\section*{Stability of hydrogen from the Hardy and Coulomb uncertainty inequalities}

The energy of a particle in an attractive Coulomb field is bounded below although the potential is not. For a hydrogen-like atom of nuclear charge $Ze$, Hardy's inequality gives the lower bound $-2Z^2$ hartree, the Coulomb uncertainty inequality gives the ground-state energy $-Z^2/2$ hartree itself, and Heisenberg's relation alone gives no bound. All three inequalities follow from one identity, obtained by integrating a square.

\subsection*{Premises and notation}

One nonrelativistic particle of mass $m$ and charge $-e$ moves in three dimensions in the field of a point charge $Ze$, with $Z>0$, fixed at the origin of a uniform medium of relative permittivity $\varepsilon_r$. In SI units, with the potential energy zero at infinity, the Hamiltonian is
\begin{equation}
H=\frac{p^2}{2m}-\frac{\kappa}{r},\qquad \kappa=\frac{Ze^2}{4\pi\varepsilon_0\varepsilon_r},\qquad \mathbf p=-i\hbar\nabla .
\end{equation}
Its constants combine into a length and an energy,
\begin{equation}\label{eq:scales}
a=\frac{\hbar^2}{m\kappa}=\frac{\varepsilon_r}{Z}\frac{m_e}{m}\,a_0,\qquad
E_*=\frac{\kappa}{a}=\frac{\hbar^2}{ma^2}=\frac{Z^2}{\varepsilon_r^2}\frac{m}{m_e}\,E_h ,
\end{equation}
where $m_e$ is the electron mass, $a_0$ the Bohr radius and $E_h$ the hartree. A hydrogen-like atom with a fixed nucleus has $m=m_e$ and $\varepsilon_r=1$, so that $E_*=Z^2$ hartree.

We write $\|g\|^2=\int|g|^2\,d^3r$ for scalar and vector functions, and $\hat{\mathbf r}$ for the radial unit vector. A \emph{state} is a complex function $\psi$ with $\|\psi\|=1$ whose gradient, taken in the weak sense, is square integrable; that is, a normalised member of the Sobolev space $H^1(\mathbb R^3)$. No symmetry of $\psi$ is assumed. Mean values are $\langle g(r)\rangle=\int g|\psi|^2\,d^3r$ and $\langle p^2\rangle=\hbar^2\|\nabla\psi\|^2$. The energy of a state and its greatest lower bound are
\begin{equation}\label{eq:energy}
E[\psi]=\frac{\langle p^2\rangle}{2m}-\kappa\langle r^{-1}\rangle,\qquad E_0=\inf_\psi E[\psi].
\end{equation}
The system is called \emph{stable} if $E_0>-\infty$. In that case, by the Rayleigh--Ritz principle, $E_0$ is the bottom of the spectrum of the self-adjoint operator that the quadratic form $E[\psi]$ defines.

\subsection*{Statement}

\textbf{Theorem 1 (kinetic inequalities).} Every state obeys Hardy's inequality
\begin{equation}\label{eq:hardy}
\langle p^2\rangle\ge\frac{\hbar^2}{4}\langle r^{-2}\rangle
\end{equation}
and the Coulomb uncertainty inequality
\begin{equation}\label{eq:coulomb}
\langle p^2\rangle\ge\hbar^2\langle r^{-1}\rangle^2 .
\end{equation}
Every state with finite $\langle r^2\rangle$ obeys Heisenberg's relation in the form
\begin{equation}\label{eq:heis}
\langle p^2\rangle\ge\frac{9\hbar^2}{4\langle r^2\rangle}.
\end{equation}
The constant $1/4$ in \eqref{eq:hardy} cannot be increased, but no state gives equality. Equality holds in \eqref{eq:coulomb} if and only if $\psi$ is, up to a constant phase, one of the functions
\begin{equation}\label{eq:phi}
\varphi_b(r)=(\pi b^3)^{-1/2}e^{-r/b},\qquad b>0 .
\end{equation}

Inserting the three inequalities in \eqref{eq:energy} gives three lower estimates of the energy of a given state:
\begin{equation}\label{eq:F}
\begin{aligned}
F_{\mathrm{Har}}[\psi]&=\frac{\hbar^2}{8m}\langle r^{-2}\rangle-\kappa\langle r^{-1}\rangle,\\
F_{\mathrm{Cou}}[\psi]&=\frac{\hbar^2}{2m}\langle r^{-1}\rangle^2-\kappa\langle r^{-1}\rangle,\\
F_{\mathrm{Hei}}[\psi]&=\frac{9\hbar^2}{8m\langle r^2\rangle}-\kappa\langle r^{-1}\rangle .
\end{aligned}
\end{equation}
An estimate proves stability if it is itself bounded below over all states.

\textbf{Theorem 2 (energy bounds).} The greatest lower bounds of the three estimates are
\begin{equation}\label{eq:infima}
\inf F_{\mathrm{Har}}=-2E_*,\qquad \inf F_{\mathrm{Cou}}=-\tfrac12E_*,\qquad \inf F_{\mathrm{Hei}}=-\infty .
\end{equation}
Hardy's inequality therefore gives $E_0\ge-2E_*$, and the Coulomb uncertainty inequality gives $E_0\ge-E_*/2$. The second bound is attained,
\begin{equation}\label{eq:E0}
E_0=-\frac{E_*}{2}=-\frac{m\kappa^2}{2\hbar^2},
\end{equation}
and $\varphi_a$ is, up to a constant phase, the unique state with this energy.

\textbf{Corollary (absence of collapse).} Let a state have energy $E$, put $D=\sqrt{1+2E/E_*}$, and let $P(R)$ be the probability of finding the particle within a distance $R$ of the origin. Then
\begin{equation}\label{eq:cor}
\frac{\langle p^2\rangle}{2m}\le\frac{(1+D)^2}{2}\,E_*,\qquad P(R)\le4(1+D)^2\,\frac{R^2}{a^2}.
\end{equation}

\subsection*{Proof of Theorem 1}

\paragraph{Step 1. The basic identity.}
Let $\psi$ first be a smooth function that vanishes outside some ball; it need not be normalised. Let $f(r)=\lambda r^s$, with $\lambda$ real and $s=-1$, $0$ or $1$. Since $2\,\mathrm{Re}(\psi^*\partial_r\psi)=\partial_r|\psi|^2$, expanding the square gives, for $r>0$,
\begin{equation}\label{eq:square}
|\nabla\psi+f\hat{\mathbf r}\psi|^2=|\nabla\psi|^2+f^2|\psi|^2+f\,\partial_r|\psi|^2 .
\end{equation}
We integrate the last term along a ray from $r=\delta$ outwards, with the radial weight $r^2$. Integration by parts gives
\begin{equation}
\int_\delta^\infty r^2f\,\partial_r|\psi|^2\,dr
=-\lambda\delta^{s+2}\,|\psi|^2\Big|_{r=\delta}-(s+2)\lambda\int_\delta^\infty r^{s-1}|\psi|^2\,r^2\,dr .
\end{equation}
There is no term from infinity because $\psi$ vanishes there. The term at $r=\delta$ tends to zero with $\delta$, uniformly in direction, because $\psi$ is bounded and $s+2\ge1$. The remaining integrals converge at the origin, since the most singular factor, $r^{-2}$, is cancelled by the weight $r^2$. Integrating \eqref{eq:square} over all space thus yields
\begin{equation}\label{eq:identity}
\|\nabla\psi+\lambda r^s\hat{\mathbf r}\psi\|^2
=\|\nabla\psi\|^2+\lambda^2\!\int r^{2s}|\psi|^2\,d^3r-(s+2)\lambda\!\int r^{s-1}|\psi|^2\,d^3r .
\end{equation}
The left side is non-negative for every $\lambda$, so each choice of $s$ gives a family of lower bounds on $\|\nabla\psi\|^2$.

\paragraph{Step 2. Hardy's inequality.}
For $s=-1$ the two integrals in \eqref{eq:identity} coincide, and the right side is $\|\nabla\psi\|^2-\lambda(1-\lambda)\|\psi/r\|^2$. The product $\lambda(1-\lambda)$ has its maximum $1/4$ at $\lambda=1/2$, where
\begin{equation}\label{eq:hardyid}
\Big\|\nabla\psi+\frac{\hat{\mathbf r}}{2r}\psi\Big\|^2=\|\nabla\psi\|^2-\frac14\Big\|\frac{\psi}{r}\Big\|^2 .
\end{equation}
Hence $\|\psi/r\|\le2\|\nabla\psi\|$ for the functions of Step 1.

To pass to an arbitrary state $\psi$, we use the theorem that smooth functions of compact support are dense in $H^1(\mathbb R^3)$. Choose such functions $\psi_n$ with $\psi_n\to\psi$ and $\nabla\psi_n\to\nabla\psi$ in norm. The inequality just proved, applied to differences, gives
\begin{equation}
\|(\psi_n-\psi_k)/r\|\le2\|\nabla\psi_n-\nabla\psi_k\| ,
\end{equation}
so that $\psi_n/r$ is a Cauchy sequence and converges in norm. Its limit is $\psi/r$, because a subsequence of $\psi_n$ converges to $\psi$ almost everywhere. For $s=-1$ and $s=0$, every term of \eqref{eq:identity} is a scalar product built from $\psi$, $\psi/r$ and $\nabla\psi$, and so passes to the limit. The identity therefore holds for all states at these two values of $s$, and \eqref{eq:hardyid} proves \eqref{eq:hardy}. The Cauchy--Schwarz inequality $\langle r^{-1}\rangle^2\le\langle r^{-2}\rangle$ then shows that the potential energy in \eqref{eq:energy} is finite in every state.

\paragraph{Step 3. The Coulomb uncertainty inequality.}
For $s=0$ and a normalised $\psi$, identity \eqref{eq:identity} reads
\begin{equation}\label{eq:coulombid}
\|\nabla\psi+\lambda\hat{\mathbf r}\psi\|^2=\frac{\langle p^2\rangle}{\hbar^2}+\lambda^2-2\lambda\langle r^{-1}\rangle .
\end{equation}
The right side is least at $\lambda=\langle r^{-1}\rangle$, where it equals $\langle p^2\rangle/\hbar^2-\langle r^{-1}\rangle^2$. This proves \eqref{eq:coulomb}.

Equality requires $\nabla\psi+\lambda\hat{\mathbf r}\psi=0$ almost everywhere, which is the same as $\nabla(e^{\lambda r}\psi)=0$. A function with vanishing weak gradient on a connected region is constant, so $\psi$ is a multiple of $e^{-\lambda r}$ with $\lambda>0$, and has the form \eqref{eq:phi}. For the converse we use the integral
\begin{equation}\label{eq:gamma}
\int_0^\infty r^{t-1}e^{-2r/b}\,dr=\Gamma(t)\,(b/2)^t,\qquad t>0 ,
\end{equation}
together with $|\nabla\varphi_b|=\varphi_b/b$. They show that $\varphi_b$ is normalised and has
\begin{equation}\label{eq:moments}
\langle r^{-1}\rangle=\frac1b,\qquad\langle r^{-2}\rangle=\frac2{b^2},\qquad\langle r^2\rangle=3b^2,\qquad\langle p^2\rangle=\frac{\hbar^2}{b^2}.
\end{equation}
Every $\varphi_b$ thus gives equality in \eqref{eq:coulomb}.

\paragraph{Step 4. Heisenberg's relation.}
If $\langle r^2\rangle$ is finite, the approximating functions of Step 2, formed by cutting off and smoothing $\psi$, can be chosen so that $r\psi_n\to r\psi$ in norm as well. Identity \eqref{eq:identity} then holds for $s=1$ and gives
\begin{equation}
0\le\frac{\langle p^2\rangle}{\hbar^2}+\lambda^2\langle r^2\rangle-3\lambda .
\end{equation}
The right side is least at $\lambda=3/(2\langle r^2\rangle)$, where its last two terms add up to $-9/(4\langle r^2\rangle)$. This proves \eqref{eq:heis}.

\paragraph{Step 5. Hardy's constant is the best one.}
By \eqref{eq:hardyid}, equality in \eqref{eq:hardy} would require $\nabla(r^{1/2}\psi)=0$ for $r>0$. Then $\psi$ would be a multiple of $r^{-1/2}$, which cannot be normalised. To approach equality, take the normalised functions $\chi_\eta\propto r^{\eta-1/2}e^{-r/b}$ with $\eta>0$. Equation \eqref{eq:gamma} and $\Gamma(t+1)=t\,\Gamma(t)$ give
\begin{equation}\label{eq:chimoments}
\langle r^{-1}\rangle=\frac{2}{(2\eta+1)b},\qquad\langle r^{-2}\rangle=\frac{2}{\eta(2\eta+1)b^2}.
\end{equation}
Since $\partial_r\chi_\eta=[(\eta-\tfrac12)/r-1/b]\,\chi_\eta$, the gradient is square integrable, with
\begin{equation}
\frac{\langle p^2\rangle}{\hbar^2}=\big(\eta-\tfrac12\big)^2\langle r^{-2}\rangle-\frac{2\eta-1}{b}\langle r^{-1}\rangle+\frac1{b^2}=\frac{1}{2\eta b^2}.
\end{equation}
Therefore
\begin{equation}
\frac{\langle p^2\rangle}{\hbar^2\langle r^{-2}\rangle}=\frac14+\frac{\eta}{2}.
\end{equation}
Any constant larger than $1/4$ in \eqref{eq:hardy} is violated by $\chi_\eta$ for small enough $\eta$. This completes the proof of Theorem 1.

In the same family, \eqref{eq:chimoments} shows that the right side of \eqref{eq:hardy} is $(2\eta+1)/(8\eta)$ times that of \eqref{eq:coulomb}. Hardy's inequality is the stronger of the two for $\eta<1/6$ and the weaker for $\eta>1/6$. The advantage of the Coulomb inequality in Theorem 2 thus concerns the infimum over states, and does not hold state by state.

\subsection*{Proof of Theorem 2}

\paragraph{Step 6. The bound from Hardy's inequality.}
By \eqref{eq:scales}, $\hbar^2/m=E_*a^2$ and $\kappa=E_*a$. The estimate $F_{\mathrm{Har}}$ is the mean value of a function of position, in which we complete the square:
\begin{equation}\label{eq:U}
\frac{\hbar^2}{8mr^2}-\frac{\kappa}{r}=E_*\Big(\frac{a^2}{8r^2}-\frac ar\Big)=\frac{E_*}{8}\Big(\frac ar-4\Big)^2-2E_* .
\end{equation}
This function has its minimum $-2E_*$ at $r=a/4$. A mean value cannot lie below the minimum of the function averaged, so
\begin{equation}
E[\psi]\ge F_{\mathrm{Har}}[\psi]\ge-2E_*
\end{equation}
for every state, which establishes stability. For states confined to a shell around $r=a/4$, the square in \eqref{eq:U} tends uniformly to zero with the thickness of the shell. Hence $-2E_*$ is the greatest lower bound of $F_{\mathrm{Har}}$.

\paragraph{Step 7. The bound from the Coulomb inequality.}
The estimate $F_{\mathrm{Cou}}$ depends on the state through the single number $u=a\langle r^{-1}\rangle$. Completing the square in $u$ gives
\begin{equation}\label{eq:u}
E[\psi]\ge F_{\mathrm{Cou}}[\psi]=E_*\Big(\frac{u^2}{2}-u\Big)=\frac{E_*}{2}(u-1)^2-\frac{E_*}{2}\ge-\frac{E_*}{2}.
\end{equation}
By Step 3, the first inequality is an equality if and only if $\psi$ is some $\varphi_b$, up to a phase. The second then requires $u=a/b=1$. Thus $\varphi_a$ attains the bound and no other state does, which proves \eqref{eq:E0} and the uniqueness. The minimiser solves the Schr\"odinger equation: from $\nabla^2\varphi_a=(a^{-2}-2/(ar))\varphi_a$ we obtain
\begin{equation}
H\varphi_a=\Big(-\frac{\hbar^2}{2ma^2}+\frac{\hbar^2}{mar}-\frac{\kappa}{r}\Big)\varphi_a=-\frac{E_*}{2}\,\varphi_a .
\end{equation}

The distance between the two bounds can be traced to the terms discarded in Step 6. Adding $\hbar^2/2m$ times \eqref{eq:hardyid} to the mean value of \eqref{eq:U} gives, for every state,
\begin{equation}\label{eq:gap}
E[\psi]+2E_*=\frac{\hbar^2}{2m}\Big\|\nabla\psi+\frac{\hat{\mathbf r}}{2r}\psi\Big\|^2+\frac{E_*}{8}\Big\langle\Big(\frac ar-4\Big)^2\Big\rangle .
\end{equation}
For $\varphi_a$, the moments \eqref{eq:moments} make the first term $\tfrac12(1-\tfrac12)E_*=E_*/4$ and the second $\tfrac18(2-8+16)E_*=5E_*/4$. Their sum, $3E_*/2$, is the difference between $-E_*/2$ and $-2E_*$. By \eqref{eq:u}, no state makes the sum smaller.

\paragraph{Step 8. Heisenberg's relation gives no bound.}
We construct states that place half of the probability near the origin while the other half keeps $\langle r^2\rangle$ from becoming small. With $b=\beta a$ and $0<\beta\le1$, let
\begin{equation}\label{eq:twoscale}
\psi_\beta=\sqrt{\tfrac12\big(\varphi_b^2+\varphi_a^2\big)} .
\end{equation}
This function is normalised. Its gradient is $(\varphi_b\nabla\varphi_b+\varphi_a\nabla\varphi_a)/(2\psi_\beta)$, and the Cauchy--Schwarz inequality gives $|\nabla\psi_\beta|^2\le\tfrac12(|\nabla\varphi_b|^2+|\nabla\varphi_a|^2)$, so $\psi_\beta$ is a state. It is real and spherically symmetric, so each Cartesian coordinate has variance $\langle r^2\rangle/3$ and each momentum component has variance $\langle p^2\rangle/3$. For these states, the three relations of the form $\Delta x\,\Delta p_x\ge\hbar/2$ are therefore equivalent to \eqref{eq:heis}.

The probability density is the average of two densities, so its moments are averages of those in \eqref{eq:moments}:
\begin{equation}
\langle r^{-1}\rangle=\frac{1+\beta}{2\beta a},\qquad\langle r^{-2}\rangle=\frac{1+\beta^2}{\beta^2a^2},\qquad\langle r^2\rangle=\frac32(1+\beta^2)a^2 .
\end{equation}
Substitution in \eqref{eq:F} gives
\begin{equation}\label{eq:Fbeta}
\begin{aligned}
F_{\mathrm{Har}}[\psi_\beta]&=E_*\Big[\frac{1+\beta^2}{8\beta^2}-\frac{1+\beta}{2\beta}\Big],\\
F_{\mathrm{Cou}}[\psi_\beta]&=E_*\Big[\frac{(1+\beta)^2}{8\beta^2}-\frac{1+\beta}{2\beta}\Big],\\
F_{\mathrm{Hei}}[\psi_\beta]&=E_*\Big[\frac{3}{4(1+\beta^2)}-\frac{1+\beta}{2\beta}\Big].
\end{aligned}
\end{equation}
As $\beta\to0$, the kinetic term of $F_{\mathrm{Hei}}$ stays below $3E_*/4$, while the potential term diverges as $-E_*/(2\beta)$. Hence $\inf F_{\mathrm{Hei}}=-\infty$, which completes the proof of \eqref{eq:infima}. In the same limit the other two estimates grow as $E_*/(8\beta^2)$, so the energy itself tends to $+\infty$: Heisenberg's relation misses the kinetic energy of the concentrated half of the state.

Replacing $\langle r^{-1}\rangle$ by $\langle r^2\rangle^{-1/2}$ in $F_{\mathrm{Hei}}$ does not repair the argument. The Cauchy--Schwarz inequality gives $1\le\langle r\rangle\langle r^{-1}\rangle$ and $\langle r\rangle\le\langle r^2\rangle^{1/2}$, so that $\langle r^{-1}\rangle\ge\langle r^2\rangle^{-1/2}$. The replacement raises the estimate, whereas a chain of lower bounds requires each step to lower it or leave it unchanged.

\subsection*{Proof of the corollary}

Put $q=a\sqrt{\langle p^2\rangle}/\hbar$, so that the kinetic energy is $E_*q^2/2$. Inequality \eqref{eq:coulomb} gives $\kappa\langle r^{-1}\rangle\le E_*q$, and therefore
\begin{equation}
E\ge E_*\Big(\frac{q^2}{2}-q\Big),\qquad\text{that is,}\qquad(q-1)^2\le1+\frac{2E}{E_*}=D^2 .
\end{equation}
Thus $q\le1+D$, which is the first part of \eqref{eq:cor}. Inside the sphere of radius $R$ we have $1\le R^2/r^2$, so Hardy's inequality gives
\begin{equation}
P(R)\le R^2\langle r^{-2}\rangle\le\frac{4R^2\langle p^2\rangle}{\hbar^2}=\frac{4q^2R^2}{a^2},
\end{equation}
and the second part follows. The mean energy is conserved in the time evolution generated by $H$, so both bounds hold at all times. For a state with $E\le0$ we have $D\le1$: its kinetic energy is at most $2E_*$, and $P(R)\le16R^2/a^2$.

\subsection*{Illustration: a phosphorus donor in silicon}

In the isotropic mass model, the donor is one electron in a single parabolic conduction band, bound to a point charge with $Z=1$ that is screened by the static dielectric constant. The function $\psi$ is the envelope function, and energies are measured from the band edge. We take $\varepsilon_r=11.7$ for silicon (compiled value, Ioffe Institute) and an assumed effective mass $m=0.3\,m_e$. The results below are those of this model. Equation \eqref{eq:scales} gives
\begin{equation}
a=2.06\ \mathrm{nm},\qquad E_*=59.6\ \mathrm{meV}.
\end{equation}
Hardy's inequality gives $E_0\ge-119$~meV, the value of the function \eqref{eq:U} at $r=0.516$~nm. The Coulomb uncertainty inequality raises the bound to $E_0=-29.8$~meV, which $\varphi_a$ attains. Of the difference, $14.9$~meV comes from the first term of \eqref{eq:gap} and $74.5$~meV from the second. By the corollary, every state with $E\le0$ has a kinetic energy of at most $119$~meV and lies within $R=0.2$~nm of the donor with a probability of at most $15.0$ per cent.

To compare the three estimates with the energy itself, we insert the gradient of \eqref{eq:twoscale} in \eqref{eq:energy} and put $x=r/a$:
\begin{equation}\label{eq:Ebeta}
\frac{E[\psi_\beta]}{E_*}=\int_0^\infty\frac{\big(\beta^{-4}e^{-2x/\beta}+e^{-2x}\big)^2}{\beta^{-3}e^{-2x/\beta}+e^{-2x}}\,x^2\,dx-\frac{1+\beta}{2\beta}.
\end{equation}
The table lists this energy, obtained by numerical integration, and the estimates \eqref{eq:Fbeta}, all in meV. Its first row is the ground state, $\psi_1=\varphi_a$.

\begin{center}
\begin{tabular}{crrrr}
\hline
$\beta$ & $E$ & $F_{\mathrm{Cou}}$ & $F_{\mathrm{Har}}$ & $F_{\mathrm{Hei}}$\\
\hline
$1$ & $-29.8$ & $-29.8$ & $-44.7$ & $-37.3$\\
$1/2$ & $-20.4$ & $-22.4$ & $-52.2$ & $-53.7$\\
$1/4$ & $80.0$ & $37.3$ & $-22.4$ & $-107.0$\\
$1/8$ & $651.1$ & $335.4$ & $216.2$ & $-224.3$\\
\hline
\end{tabular}
\end{center}

No estimate exceeds the energy in any row. As the inner half of the state contracts, the energy rises while the Heisenberg estimate falls. In the last row that estimate lies below the Hardy bound of $-119$~meV, whereas the Hardy and Coulomb estimates both show that the energy of the state lies above the band edge.

The Heisenberg curve alone keeps falling as $\beta$ decreases, and it passes below the Hardy bound $-2E_*$ at $\beta=0.23$. The figure shows it with the other two estimates \eqref{eq:Fbeta} and the energy \eqref{eq:Ebeta} of the states $\psi_\beta$, for the donor with $E_*=59.6$~meV. The Coulomb estimate meets the energy at $\beta=1$, where both equal $E_0$, and at small $\beta$ the Coulomb and Hardy estimates follow the energy upwards while staying below it.

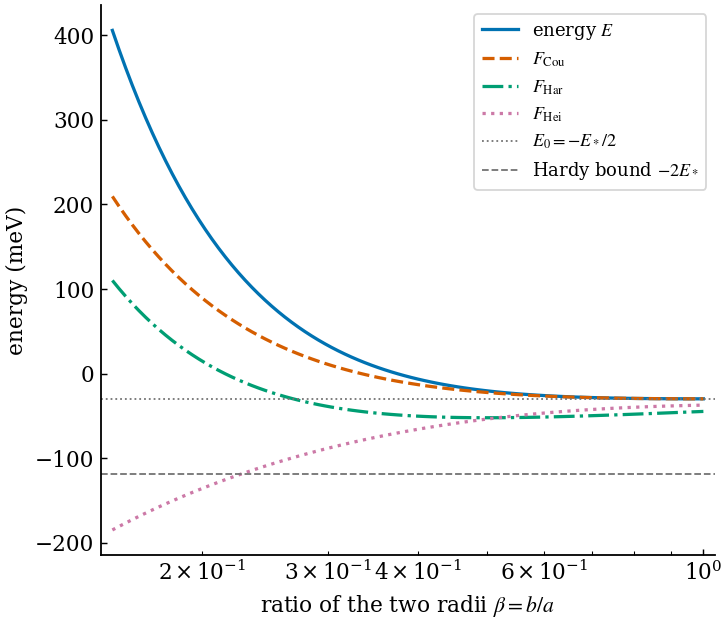

